# Appendix A. Long-range cancellation of ladder and exchange-ring terms in weak pairs

## A.1 Conventions and statement

Formulas are in atomic units. Two closed-shell molecules A and B have centres separated by $\mathbf R=\mathbf R_B-\mathbf R_A$. Positions measured from the centres are $\mathbf x=\mathbf r-\mathbf R_A$ and $\mathbf y=\mathbf r'-\mathbf R_B$. The orbitals $\phi_p$ are real, orthonormal and finite in number. Occupied orbitals $i,k$ and virtual orbitals $a,c$ belong to A; occupied $j,l$ and virtual $b,d$ belong to B. A pair $ij$ with one orbital on each molecule is called a weak pair. Coulomb integrals are written

$$
(\rho|\rho')=\iint\rho(\mathbf r)\,v(\mathbf r,\mathbf r')\,\rho'(\mathbf r')\,d\mathbf r\,d\mathbf r',\qquad v=\frac1{|\mathbf r-\mathbf r'|},
$$

with $(pq|rs)=(\phi_p\phi_q|\phi_r\phi_s)$. Both derivations use three premises.

1. **Separation.** Each orbital vanishes outside a sphere of radius $r_0$ about the centre of its molecule, and $R>2r_0$. The product of an orbital of A and an orbital of B is therefore zero.
2. **Reference.** The reference is the closed-shell Hartree–Fock determinant of the two molecules. The orbitals diagonalise its Fock operator, and all gaps $\omega_{ia}=\varepsilon_a-\varepsilon_i$ and $\omega_{jb}=\varepsilon_b-\varepsilon_j$ are positive. Orders of perturbation refer to the Møller–Plesset partition.
3. **Counting.** Powers of $R$ are counted at fixed orientations, orbitals and orbital energies, the orbitals being carried rigidly with their molecules.

Define

$$
K_{ia,jb}=(ia|jb),\quad \Delta_{ia,jb}=\omega_{ia}+\omega_{jb},\quad t_{ia,jb}=-\frac{K_{ia,jb}}{\Delta_{ia,jb}},\quad \mathcal N=4\sum_{iajb}t_{ia,jb}^2 . \tag{A1}
$$

The particle ladder (pp), the hole ladder (hh) and the two exchange rings (ph, hp) are the following matrices, with row index $(ia,jb)$ and column index $(kc,ld)$:

$$
\begin{aligned}
W^{pp}&=\delta_{ik}\delta_{jl}\,(ac|bd), & W^{hh}&=\delta_{ac}\delta_{bd}\,(ik|jl),\\
W^{ph}&=-\delta_{ik}\delta_{bd}\,(ac|jl), & W^{hp}&=-\delta_{ac}\delta_{jl}\,(ik|bd).
\end{aligned} \tag{A2}
$$

It will be shown that each contributes $E_X=4\,t^{\mathsf T}W^Xt$ to the third-order energy, that $\mathcal N=O(R^{-6})$, and that

$$
E_{pp},\,E_{hh}=+\frac{\mathcal N}{R}+O(R^{-8}),\qquad E_{ph},\,E_{hp}=-\frac{\mathcal N}{R}+O(R^{-8}), \tag{A3}
$$

whereas

$$
E_W\equiv E_{pp}+E_{hh}+E_{ph}+E_{hp}=O(R^{-9}). \tag{A4}
$$

If each molecule is centrosymmetric, meaning that its orbitals have definite parity about its centre, then $E_W=O(R^{-11})$.

## A.2 First route: amplitude equations and multipole series

### Selecting the terms

Let $m,n$ (occupied) and $e,f$ (virtual) run over both molecules, and let $\hat E_{pq}$ be the spin-summed excitation operator. The doubles operator and the correlation energy are

$$
\hat T=\tfrac12\sum_{mnef}T^{mn}_{ef}\hat E_{em}\hat E_{fn},\qquad E_c=\sum_{mnef}\left(2T^{mn}_{ef}-T^{mn}_{fe}\right)(me|nf), \tag{A5}
$$

with $T^{mn}_{ef}=T^{nm}_{fe}$. With a Hartree–Fock reference, single excitations and terms quadratic in $\hat T$ do not enter the energy through third order. The Slater–Condon rules give the linear closed-shell doubles equation

$$
0=(ia|jb)+\Delta_{ia,jb}T^{ij}_{ab}+\sum_{ef}(ae|bf)T^{ij}_{ef}+\sum_{mn}(im|jn)T^{mn}_{ab}+G^{ij}_{ab}+G^{ji}_{ba}, \tag{A6}
$$

$$
G^{ij}_{ab}=\sum_{me}\Big[\left(2T^{im}_{ae}-T^{im}_{ea}\right)(me|jb)-T^{im}_{ae}(mj|eb)-(ae|jm)T^{im}_{eb}\Big].
$$

These equations have the same form wherever the four external orbitals lie.

Consider first the amplitude $T^{ij}_{ba}$, which moves each electron to the other molecule. Its driving term $(ib|ja)$ vanishes by premise 1, and every nonzero integral in its equation multiplies an amplitude of the same kind. It is therefore zero at each order of the iteration. A weak pair occurs twice in (A5), as $ij$ and as $ji$, so the weak pairs contribute

$$
E_{\rm weak}=4\sum_{iajb}K_{ia,jb}\,T^{ij}_{ab}. \tag{A7}
$$

To first order, (A6) gives $T^{ij}_{ab}=t_{ia,jb}$.

Now sort the remaining terms of (A6). In the first two terms of $G$, premise 1 puts $m$ and $e$ on the same molecule. Each product then consists of one intramolecular and one intermolecular factor, and its contribution to (A7) contains two intermolecular integrals. These terms are not part of $E_W$.

In the two ladders and in the last term of $G$, both factors are intermolecular. Premise 1 fixes the molecule of each summation index, and the terms become

$$
\sum_{cd}(ac|bd)T^{ij}_{cd}+\sum_{kl}(ik|jl)T^{kl}_{ab}-\sum_{cl}(ac|jl)T^{il}_{cb}-\sum_{kd}(ik|bd)T^{kj}_{ad}. \tag{A8}
$$

This is the action of the four matrices (A2) on the amplitudes. Inserting the first-order amplitudes, term $X$ adds $-(W^Xt)_{ia,jb}/\Delta_{ia,jb}$ to the second-order amplitude. Since $-K/\Delta=t$, equation (A7) gives

$$
E_X=4\,t^{\mathsf T}W^Xt. \tag{A9}
$$

### The separate terms

For $|\mathbf x|+|\mathbf y|<R$ the Coulomb kernel has the convergent multipole expansion

$$
v=\frac1{|\mathbf R+\mathbf y-\mathbf x|}=\sum_{\lambda,\lambda'\ge0}v_{\lambda\lambda'}(\mathbf x,\mathbf y). \tag{A10}
$$

The term $v_{\lambda\lambda'}$ is a homogeneous polynomial of degree $\lambda$ in $\mathbf x$ and $\lambda'$ in $\mathbf y$, and is proportional to $R^{-\lambda-\lambda'-1}$. In particular,

$$
v_{00}=\frac1R,\qquad v_{11}=\frac{\mathbf x\cdot\mathsf D\,\mathbf y}{R^3},\qquad \mathsf D=1-3\,\frac{\mathbf R\mathbf R^{\mathsf T}}{R^2}.
$$

By orthonormality the product $\phi_p\phi_q$ has the monopole $\delta_{pq}$. Let $\boldsymbol\mu_{pq}$ be its first moment about the centre of its molecule. The transition densities $\phi_i\phi_a$ and $\phi_j\phi_b$ have no monopole, so

$$
K_{ia,jb}=\frac{\boldsymbol\mu_{ia}\cdot\mathsf D\,\boldsymbol\mu_{jb}}{R^3}+O(R^{-4}).
$$

Hence $t=O(R^{-3})$ and $\mathcal N=O(R^{-6})$. Because $\mathcal N$ is a sum of squares, its $R^{-6}$ coefficient is positive as soon as one of these dipole couplings is nonzero.

In each matrix (A2), the two monopoles supply the two Kronecker deltas that are not already present. Each matrix therefore equals $\pm1/R$ times the unit matrix, plus $O(R^{-2})$, with the plus sign for the ladders and the minus sign for the rings. Substitution in (A9) proves (A3): each term is an $R^{-7}$ energy.

### The sum

Define the difference densities

$$
\sigma_{ia,kc}=\delta_{ik}\,\phi_a\phi_c-\delta_{ac}\,\phi_i\phi_k,\qquad \sigma_{jb,ld}=\delta_{jl}\,\phi_b\phi_d-\delta_{bd}\,\phi_j\phi_l . \tag{A11}
$$

Multiplying out their Coulomb integral reproduces the four matrices with their signs:

$$
W\equiv W^{pp}+W^{hh}+W^{ph}+W^{hp}=(\sigma_{ia,kc}|\sigma_{jb,ld}). \tag{A12}
$$

The diagonal elements are

$$
(aa|bb)+(ii|jj)-(aa|jj)-(ii|bb)=(\phi_a^2-\phi_i^2\,|\,\phi_b^2-\phi_j^2),
$$

the interaction of the density changes caused by the excitations $i\to a$ and $j\to b$. Every difference density, diagonal or not, has zero monopole:

$$
\int\sigma_{ia,kc}\,d\mathbf r=\delta_{ik}\delta_{ac}-\delta_{ac}\delta_{ik}=0 .
$$

All terms of (A10) with $\lambda=0$ or $\lambda'=0$ thus drop out of $W$, including the monopole–dipole terms that would give an $R^{-8}$ energy. With $\mathbf m_{ia,kc}=\delta_{ik}\boldsymbol\mu_{ac}-\delta_{ac}\boldsymbol\mu_{ik}$, and likewise on B,

$$
E_W=\frac4{R^3}\sum t_{ia,jb}\,\big(\mathbf m_{ia,kc}\cdot\mathsf D\,\mathbf m_{jb,ld}\big)\,t_{kc,ld}+O(R^{-10}), \tag{A13}
$$

where the sum runs over all eight indices. As $t=O(R^{-3})$, this proves (A4).

### Centrosymmetric molecules

Each term in the multipole expansion of $E_W$ contains three moments on A, those of $\phi_i\phi_a$, $\sigma_{ia,kc}$ and $\phi_k\phi_c$. Their degrees $\lambda_1,\lambda_2,\lambda_3$ are each at least 1. By (A11), the parity of $\sigma_{ia,kc}$ is the product of the parities of the other two densities. A nonzero term therefore has an even sum $\lambda_1+\lambda_2+\lambda_3$, which must be at least 4. The same holds on B. The power of $1/R$ is 3 plus the two sums, so it is at least 11.

## A.3 Second route: density fluctuations and number conservation

### The energy as a product of correlation functions

Let $\hat\rho_A(\mathbf r)=\sum_{pq\in A}\phi_p\phi_q\hat E_{pq}$ be the electron density operator of A. Let $\delta\hat\rho_A=\hat\rho_A-\langle\hat\rho_A\rangle$ be its fluctuation about the reference value, and define $\delta\hat\rho_B$ likewise. By premise 1, the electrons of the two molecules interact through $\iint\hat\rho_A\,v\,\hat\rho_B$. The parts of this operator that contain a mean density are either constant or included in the Fock operator. The intermolecular perturbation is the remainder,

$$
\hat V=\iint\delta\hat\rho_A(\mathbf r)\,v(\mathbf r,\mathbf r')\,\delta\hat\rho_B(\mathbf r')\,d\mathbf r\,d\mathbf r'. \tag{A14}
$$

Take $\hat H_0=\hat F_A+\hat F_B$, where each block of the Fock operator is measured from its ground-state eigenvalue. The part of the third-order energy that contains three intermolecular integrals is the third-order energy $E_3$ of $\hat H_0+\hat V$.

Since $\langle\hat V\rangle=0$, the state $\hat V|0\rangle$ is orthogonal to the reference $|0\rangle$. On such states $\hat H_0^{-1}=\int_0^\infty e^{-\tau\hat H_0}d\tau$, and Rayleigh–Schrödinger theory gives

$$
E_3=\int_0^\infty\!\!\int_0^\infty\langle\hat V e^{-\tau\hat H_0}\,\hat V e^{-\tau'\hat H_0}\,\hat V\rangle\,d\tau\,d\tau'.
$$

The reference and the exponentials factorise between the molecules. Introduce the three-point function

$$
C_A(1,2,3)=\langle\delta\hat\rho_A(\mathbf r_1)\,e^{-\tau\hat F_A}\,\delta\hat\rho_A(\mathbf r_2)\,e^{-\tau'\hat F_A}\,\delta\hat\rho_A(\mathbf r_3)\rangle
$$

and its counterpart $C_B$ at the primed positions. Then

$$
E_3=\int_0^\infty\!\!\int_0^\infty\! d\tau\,d\tau'\int C_A(1,2,3)\,C_B(1',2',3')\prod_{\nu=1}^3v(\mathbf r_\nu,\mathbf r'_\nu)\,d\mathbf r_\nu\,d\mathbf r'_\nu . \tag{A15}
$$

### The sum rule and a bound

The integral of $\delta\hat\rho_A$ over space is $\hat N_A-N_A$, the electron number operator of A minus its reference value. This operator commutes with $\hat F_A$ and with $\delta\hat\rho_A(\mathbf r)$, and it annihilates the reference. Hence

$$
\int C_A(1,2,3)\,d\mathbf r_\nu=0,\qquad \nu=1,2,3, \tag{A16}
$$

and similarly on B. A function of $\mathbf r$ alone or of $\mathbf r'$ alone can therefore be added to any of the three kernels without changing (A15). We use this freedom to replace each kernel by

$$
\tilde v=v(\mathbf r,\mathbf r')-v(\mathbf r,\mathbf R_B)-v(\mathbf R_A,\mathbf r')+v(\mathbf R_A,\mathbf R_B).
$$

With $\mathbf z=\mathbf R+\eta\,\mathbf y-\xi\,\mathbf x$, this double difference is the integral of the mixed derivative $\partial_\xi\partial_\eta z^{-1}$ over the unit square:

$$
\tilde v=\int_0^1\!\!\int_0^1\left[\frac{\mathbf x\cdot\mathbf y}{z^3}-\frac{3(\mathbf x\cdot\mathbf z)(\mathbf y\cdot\mathbf z)}{z^5}\right]d\xi\,d\eta . \tag{A17}
$$

The matrix $1-3\mathbf z\mathbf z^{\mathsf T}/z^2$ has the eigenvalues $1,1,-2$, and $z\ge R-2r_0$ for points inside the two spheres. It follows that $|\tilde v|\le2r_0^2/(R-2r_0)^3$, and so

$$
|E_3|\le\frac{8Mr_0^6}{(R-2r_0)^9},\qquad M=\int_0^\infty\!\!\int_0^\infty\|C_A\|\,\|C_B\|\,d\tau\,d\tau'. \tag{A18}
$$

Here $\|C\|$ is the integral of $|C|$ over its three positions. The positive gaps make both norms decay exponentially in $\tau$ and $\tau'$, so $M$ is finite. By premise 3 it is independent of $R$. Thus $E_3=O(R^{-9})$.

For centrosymmetric molecules, $C_A$ is unchanged when its three positions are inverted together, and so is $C_B$. Split $\tilde v$ into parts even and odd in $\mathbf x$ and in $\mathbf y$. Since $\tilde v$ vanishes at $\mathbf x=0$ and at $\mathbf y=0$, a part that is even in either variable is at least quadratic in it. It then involves one more derivative of $1/z$ and one more factor $1/R$. A product of three parts odd in $\mathbf x$ integrates to zero against $C_A$, and the same holds for $\mathbf y$ and $C_B$. Each surviving product therefore carries at least two extra factors $1/R$, and $E_3=O(R^{-11})$.

### Identifying the four terms

It remains to show that $E_3$ is the sum of the ladders and rings. Define the particle and hole propagators of A,

$$
g_p(1,2;\tau)=\sum_a\phi_a(\mathbf r_1)\phi_a(\mathbf r_2)e^{-\varepsilon_a\tau},\qquad g_h(1,2;\tau)=\sum_i\phi_i(\mathbf r_1)\phi_i(\mathbf r_2)e^{\varepsilon_i\tau}.
$$

In $C_A$ the right-hand operator creates a particle–hole pair and the left-hand one destroys it. The middle operator scatters either the particle or the hole. Wick's theorem gives these two contractions opposite signs, so that $C_A=C_A^p-C_A^h$ with

$$
\begin{aligned}
C_A^p&=2\,g_h(1,3;\tau+\tau')\,g_p(1,2;\tau)\,g_p(2,3;\tau'),\\
C_A^h&=2\,g_p(1,3;\tau+\tau')\,g_h(1,2;\tau)\,g_h(2,3;\tau').
\end{aligned} \tag{A19}
$$

The factor 2 is the spin sum. The product in (A15) becomes

$$
C_AC_B=C_A^pC_B^p+C_A^hC_B^h-C_A^pC_B^h-C_A^hC_B^p .
$$

In each product the outer kernels give $K_{ia,jb}$ and $K_{kc,ld}$, and the time integrals give $1/(\Delta_{ia,jb}\Delta_{kc,ld})$. The middle kernel, together with the sign of the product, gives the corresponding matrix of (A2), and the spin sums give 4. The four products are thus $E_{pp}$, $E_{hh}$, $E_{ph}$ and $E_{hp}$. Hence $E_3=E_W$, and (A18) proves (A4).

The separate sizes also follow from (A19). Occupied and virtual orbitals are orthogonal, so $C^p$ and $C^h$ each integrate to zero over $\mathbf r_1$ and over $\mathbf r_3$. The outer kernels can still be replaced by $\tilde v=O(R^{-3})$, and likewise $K=O(R^{-3})$. Integration over the middle position instead joins two propagators:

$$
\int C_A^p\,d\mathbf r_2=\int C_A^h\,d\mathbf r_2=2\,g_p(1,3;\tau+\tau')\,g_h(1,3;\tau+\tau').
$$

Write the middle kernel as $1/R+O(R^{-2})$. Apart from its sign, each product then has the leading value

$$
\frac4R\sum_{iajb}K_{ia,jb}^2\int_0^\infty\!\!\int_0^\infty e^{-(\tau+\tau')\Delta_{ia,jb}}\,d\tau\,d\tau'=\frac{\mathcal N}{R},
$$

with a remainder $O(R^{-8})$. This is (A3). The $R^{-7}$ terms arise because the particle and hole parts separately violate the sum rule (A16), which their difference obeys.

## A.4 A lattice model in which the powers are attained

Consider a model of a condensed process gas, of the kind of CO₂ in dry ice. All its parameters are assumed, and the results are the model's. Each molecule has three sites at $-x_0,0,x_0$ along its axis, and orbital products are point charges on these sites. The orbitals are

$$
\phi_1=\tfrac12(1,\sqrt2,1),\qquad\phi_2=\tfrac1{\sqrt2}(-1,0,1),\qquad\phi_3=\tfrac12(1,-\sqrt2,1),
$$

with energies $-\omega,0,\omega$. The first two are doubly occupied. The excitations $2\to3$ and $1\to3$, labelled $u$ and $g$, have the transition densities

$$
q_u=\tfrac1{2\sqrt2}(-1,0,1),\qquad q_g=\tfrac14(1,-2,1).
$$

Equation (A11) gives $\sigma_{uu}=-q_g$, $\sigma_{ug}=\sigma_{gu}=-q_u$ and $\sigma_{gg}=0$. Write $K_{\alpha\beta}=(q_\alpha|q_\beta)$, with the first label on A. Up to transposition, the nonzero elements of $W$ are

$$
W_{uu,uu}=K_{gg},\quad W_{uu,gg}=W_{ug,gu}=K_{uu},\quad W_{uu,ug}=K_{gu},\quad W_{uu,gu}=K_{ug}.
$$

The denominators of $uu$, $ug$, $gu$ and $gg$ are $2\omega$, $3\omega$, $3\omega$ and $4\omega$, so

$$
E_W=\frac1{\omega^2}\left(2K_{uu}^2K_{gg}+\frac{32}9K_{uu}K_{ug}K_{gu}\right). \tag{A20}
$$

Assume a face-centred cubic lattice in which A points along $[111]$ and its neighbour B, in the direction $[110]$, points along $[1\bar1\bar1]$. The orientations repeat with the cubic cell, so that of B recurs at odd multiples of the neighbour distance. For coordinates $x,y$ along the two axes, write $v_{\lambda\lambda'}=\kappa_{\lambda\lambda'}x^\lambda y^{\lambda'}/R^{\lambda+\lambda'+1}$. Expansion of (A10) gives

$$
\kappa_{11}=-\tfrac13,\qquad\kappa_{12}=-\tfrac{\sqrt6}2,\qquad\kappa_{21}=-\tfrac{\sqrt6}3,\qquad\kappa_{22}=-\tfrac{19}{12}.
$$

The lowest nonzero moments are the first moment $x_0/\sqrt2$ of $q_u$ and the second moment $x_0^2/2$ of $q_g$. At large $R$, therefore,

$$
\frac{\mathcal N}R\simeq\frac{\kappa_{11}^2x_0^4}{4\omega^2R^7},\qquad E_W\simeq\left(\frac{\kappa_{11}^2\kappa_{22}}8+\frac{2\kappa_{11}\kappa_{12}\kappa_{21}}9\right)\frac{x_0^8}{\omega^2R^{11}} . \tag{A21}
$$

The bracket equals −0.0961, so the power $R^{-11}$ is attained.

The table uses the assumed values $x_0$ = 1 Å and $\omega$ = 10 eV and an assumed neighbour distance of 4 Å. It follows from (A9) and (A20) with the unexpanded Coulomb kernel. Energies are in meV.

| Quantity | $R$ = 4 Å | $R$ = 12 Å | $R$ = 20 Å |
|---|---|---|---|
| $E_{pp}$ | 0.07255 | 2.446 × 10⁻⁵ | 6.614 × 10⁻⁷ |
| $E_{hh}$ | 0.07605 | 2.468 × 10⁻⁵ | 6.635 × 10⁻⁷ |
| $E_{ph}$ | −0.07132 | −2.442 × 10⁻⁵ | −6.610 × 10⁻⁷ |
| $E_{hp}$ | −0.07795 | −2.472 × 10⁻⁵ | −6.640 × 10⁻⁷ |
| $\mathcal N/R$ | 0.07263 | 2.446 × 10⁻⁵ | 6.614 × 10⁻⁷ |
| $E_W$ | −6.68 × 10⁻⁴ | −3.88 × 10⁻⁹ | −1.40 × 10⁻¹¹ |

At the neighbour distance, the two ladders without the rings give 0.149 meV. This is 222 times the magnitude of $E_W$ and of the opposite sign.

A ladder and a ring nearly coincide in magnitude and approach the same $R^{-7}$ line, while the sum of all four terms lies far below them and follows the steeper $R^{-11}$ line. The plot shows $E_{pp}$, $-E_{hp}$ and $-E_W$ from the unexpanded kernel, together with the magnitudes of the limits (A21), for $x_0$ = 1 Å, $\omega$ = 10 eV and fixed orientations. The ratio $E_{pp}/|E_W|$ grows from 109 at $R$ = 4 Å to 4.7 × 10⁴ at 20 Å.

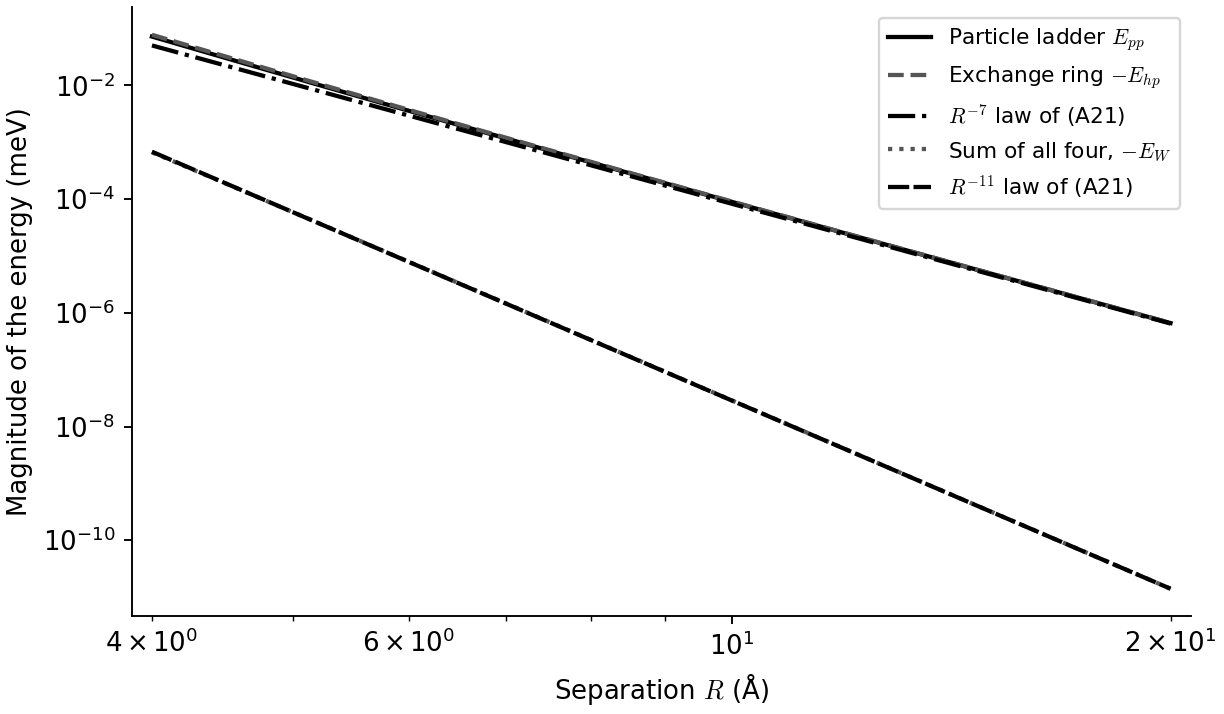

To remove the inversion centre, keep the same geometry but take two sites at $\mp x_0$. Let the occupied orbital be $(\cos\theta,\sin\theta)$ and the virtual orbital $(-\sin\theta,\cos\theta)$, with gap $\omega$. The transition density is then $\tfrac12\sin2\theta\,(-1,1)$, and $\sigma=\cos2\theta\,(-1,1)$. The two charge patterns $(-1,1)$ interact with the energy $J\simeq4\kappa_{11}x_0^2/R^3$, so

$$
E_W=\frac{J^3\sin^42\theta\,\cos^22\theta}{16\,\omega^2}\simeq\frac{4\kappa_{11}^3x_0^6\sin^42\theta\,\cos^22\theta}{\omega^2R^9}.
$$

The exponent in (A4) therefore cannot be raised under premises 1–3 alone.

## A.5 What each route assumes

**Both routes** use the separation of the orbitals, the positive gaps and the counting at fixed orbitals. Separation removes intermolecular exchange and charge transfer, and it keeps the Coulomb kernel smooth on the region of integration. Both need the four terms to carry equal weights. With weights $w_X$, equation (A3) leaves $(w_{pp}+w_{hh}-w_{ph}-w_{hp})\,\mathcal N/R$ at order $R^{-7}$.

**The first route** assumes the closed-shell doubles equation, orthonormal orbitals and the convergent multipole series. The factorisation (A12) is a statement about matrix elements and does not use the values of the amplitudes. For any amplitudes of order $R^{-3}$, each term of (A8) is $O(R^{-4})$ and their sum is $O(R^{-6})$, pair by pair.

The factorisation does not use a diagonal Fock matrix either, so it holds for orbitals localised within each molecule. It also survives the restriction of each pair to a subset of one common orthonormal virtual set. Such a restriction replaces $W$ by a principal submatrix, whose elements are still given by (A12). The $R^{-11}$ law needs the additional premise of definite parity, and it was derived for the energy summed over all weak pairs.

**The second route** uses neither the amplitude equation nor the convergence of the multipole series. The bound (A18) needs each molecule to have a fixed electron number, a confined density and a nondegenerate ground state below a gap. It therefore remains valid when $\hat F_A$ and $\hat F_B$ are replaced by correlated molecular Hamiltonians with these properties, the fluctuations in (A14) being taken about their ground-state densities. The $R^{-11}$ law then needs those Hamiltonians to be invariant under inversion.

The division of $E_3$ into two ladders and two rings rests on Wick's theorem, and hence on a determinantal reference and a one-electron $\hat H_0$. The second route thus bounds the summed energy for a wider class of molecular states, while the first establishes the cancellation in each amplitude equation.